# How strongly should a thin EUV resist absorb?

## Problem

A tin-oxo resist film of thickness $d=$ 20 nm is exposed at a wavelength $\lambda=$ 13.5 nm. The dose entering its top surface is $E=$ 30 mJ/cm². The film is treated as a model with these premises:

- The light travels straight down through the film, and nothing is reflected at the film's lower boundary.
- The absorption coefficient $\alpha$ is the same at every depth and does not change during exposure (a non-bleaching film).
- Energy is counted at the depth where the photon is absorbed.
- $\alpha$ can be varied through the composition while $d$ and $E$ stay fixed.

The starting composition has an assumed absorption coefficient $\alpha_1=$ 0.015 nm⁻¹. In parts (a) to (c) all absorbed energy is useful, meaning that it drives the resist chemistry.

**(a)** Which $\alpha$ gives the greatest absorbed energy per volume at the film bottom? What are the transmittance and the decadic absorbance there?

**(b)** Find the absorbed energy density at the bottom for the starting composition, for the optimum, and for twice the optimum $\alpha$.

**(c)** How many photons per volume are absorbed at the bottom at the optimum, on average?

**(d)** A second absorber is now added, with a fixed assumed coefficient $\alpha_b=$ 0.01 nm⁻¹. The energy it takes up does not drive the chemistry. How do the optimum and its transmittance change?

**Convention.** $\alpha$ is the Napierian coefficient, so the transmittance is $T=e^{-\alpha d}$ when $\alpha$ describes all the absorption. The decadic absorbance is $A=-\log_{10}T$.

## Solution

### Step 1: from fluence to absorbed energy

Let $F(z)$ be the energy per area that reaches depth $z$, with $F(0)=E$. A layer of thickness $dz$ absorbs the fraction $\alpha\,dz$ of what reaches it:

$$\frac{dF}{dz}=-\alpha F \quad\Rightarrow\quad F(z)=E\,e^{-\alpha z}.$$

**Pause and predict.** Is the absorbed energy per volume equal to $F$, or to something else? Check the units before you read on.

$F$ is an energy per area. The energy per volume is what the layer removes from the beam, divided by the layer's thickness:

$$w(z)=-\frac{dF}{dz}=\alpha E\,e^{-\alpha z}.$$

Integrated over the film, this gives $E(1-e^{-\alpha d})$, which is the dose that enters minus the dose that leaves. At the bottom, $z=d$:

$$w_\text{bot}=\alpha E\,e^{-\alpha d}.$$

### Step 2: find the optimum

**Pause and predict.** What happens to $w_\text{bot}$ when $\alpha$ goes to zero, and when it grows without limit?

It vanishes in both cases. With $\alpha\to0$ the bottom layer absorbs nothing of the light it receives. With $\alpha\to\infty$ no light reaches it. The maximum lies in between, where the two effects balance. Differentiate at fixed $E$ and $d$:

$$\frac{dw_\text{bot}}{d\alpha}=E\,(1-\alpha d)\,e^{-\alpha d}.$$

The derivative is positive for $\alpha d<1$ and negative for $\alpha d>1$. The single maximum is therefore at

$$\boxed{\alpha_\text{opt}\,d=1},\qquad w_\text{max}=\frac{E}{e\,d}.$$

The transmittance and absorbance follow from the convention:

$$T=\frac1e,\qquad A=\log_{10}e=\frac{1}{\ln 10}.$$

**Answer to (a).** For this film, $\alpha_\text{opt}=1/d=$ 0.050 nm⁻¹, with $T=$ 0.368 and $A=$ 0.434. The coefficient has to rise by a factor of 3.33 from its starting value.

### Step 3: put in the numbers

**Pause and predict.** The top of the film absorbs $w(0)=\alpha E$, so its energy density rises by the same factor as $\alpha$. Will the bottom gain as much?

For the starting composition, $\alpha_1d=$ 0.30, a pure number. The useful unit conversion is 1 mJ/(cm² nm) = 10 kJ/cm³. Then

$$w_\text{bot,1}=(0.015\ \text{nm}^{-1})(30\ \text{mJ/cm}^2)\,\exp(-0.30)=3.33\ \text{kJ/cm}^3.$$

At the optimum,

$$w_\text{max}=\frac{30\ \text{mJ/cm}^2}{e\,(20\ \text{nm})}=5.52\ \text{kJ/cm}^3.$$

The bottom gains a factor of 1.66, less than the top does, because the stronger absorption above it also removes more light.

**Pause and predict.** Now double $\alpha$ once more, from the optimum. Does the bottom receive more energy or less?

The factor $\alpha$ doubles, but the transmittance falls from $e^{-1}$ to $e^{-2}$. The product changes by the factor $2/e$, which is below 1, so the bottom loses.

**Answer to (b).** The three cases side by side:

| Composition | $\alpha$ (nm⁻¹) | $T$ | $w$ at top (kJ/cm³) | $w$ at bottom (kJ/cm³) |
|---|---|---|---|---|
| starting | 0.015 | 0.741 | 4.50 | 3.33 |
| optimum | 0.050 | 0.368 | 15 | 5.52 |
| twice the optimum | 0.10 | 0.135 | 30 | 4.06 |

The top value keeps rising with $\alpha$, while the bottom value passes through its maximum. At the optimum the top absorbs $e$ times as much per volume as the bottom, since $w(0)/w(d)=e^{\alpha d}$.

### Step 4: count the photons

**Pause and predict.** Which quantity turns an energy density into a number density of absorbed photons?

Divide by the energy of one photon:

$$E_\text{ph}=\frac{hc}{\lambda}=91.8\ \text{eV},\qquad n_\text{bot}=\frac{w_\text{max}}{E_\text{ph}}.$$

**Answer to (c).** At the optimum, $n_\text{bot}=$ 0.375 nm⁻³. This is the mean number of photons absorbed per cubic nanometre at the bottom.

### Step 5: add absorption that does no useful work

Both absorbers now weaken the beam, but only the energy taken up through $\alpha$ counts:

$$w_\text{use}=\alpha E\,e^{-(\alpha+\alpha_b)d}=e^{-\alpha_bd}\,\bigl(\alpha E\,e^{-\alpha d}\bigr).$$

**Pause and predict.** Must the useful coefficient be lowered to make room for the second absorber?

No. The factor $e^{-\alpha_bd}$ does not depend on $\alpha$. It lowers the whole curve without moving its maximum, so the condition is still $\alpha d=1$. The transmittance of the film does change:

$$T=e^{-(1+\alpha_bd)},\qquad A=\frac{1+\alpha_bd}{\ln10}.$$

**Answer to (d).** With $\alpha_bd=$ 0.20, the optimum useful coefficient remains 0.050 nm⁻¹. The film's transmittance there is 0.301, and its total absorbance is 0.521. The greatest useful energy density at the bottom falls to 4.52 kJ/cm³. The values $T=1/e$ and $A=1/\ln10$ thus describe the whole film when all its absorption is useful. With a second absorber they describe the useful part of the absorption.

The plot below shows the useful energy density at the film bottom against $\alpha$, without the second absorber and with it at $\alpha_b=$ 0.01 nm⁻¹, for fixed $d=$ 20 nm and $E=$ 30 mJ/cm². Each curve rises to a single maximum and then falls. The second absorber lowers the curve but leaves the maximum at $\alpha d=1$.

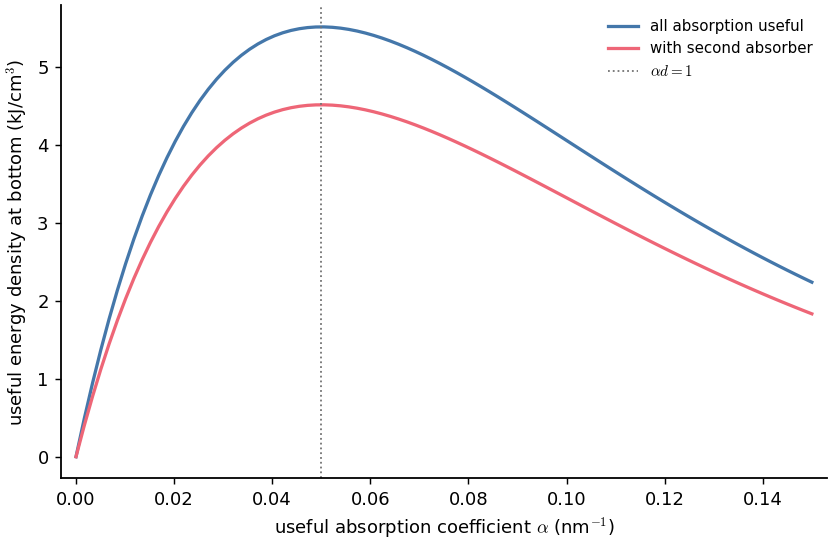

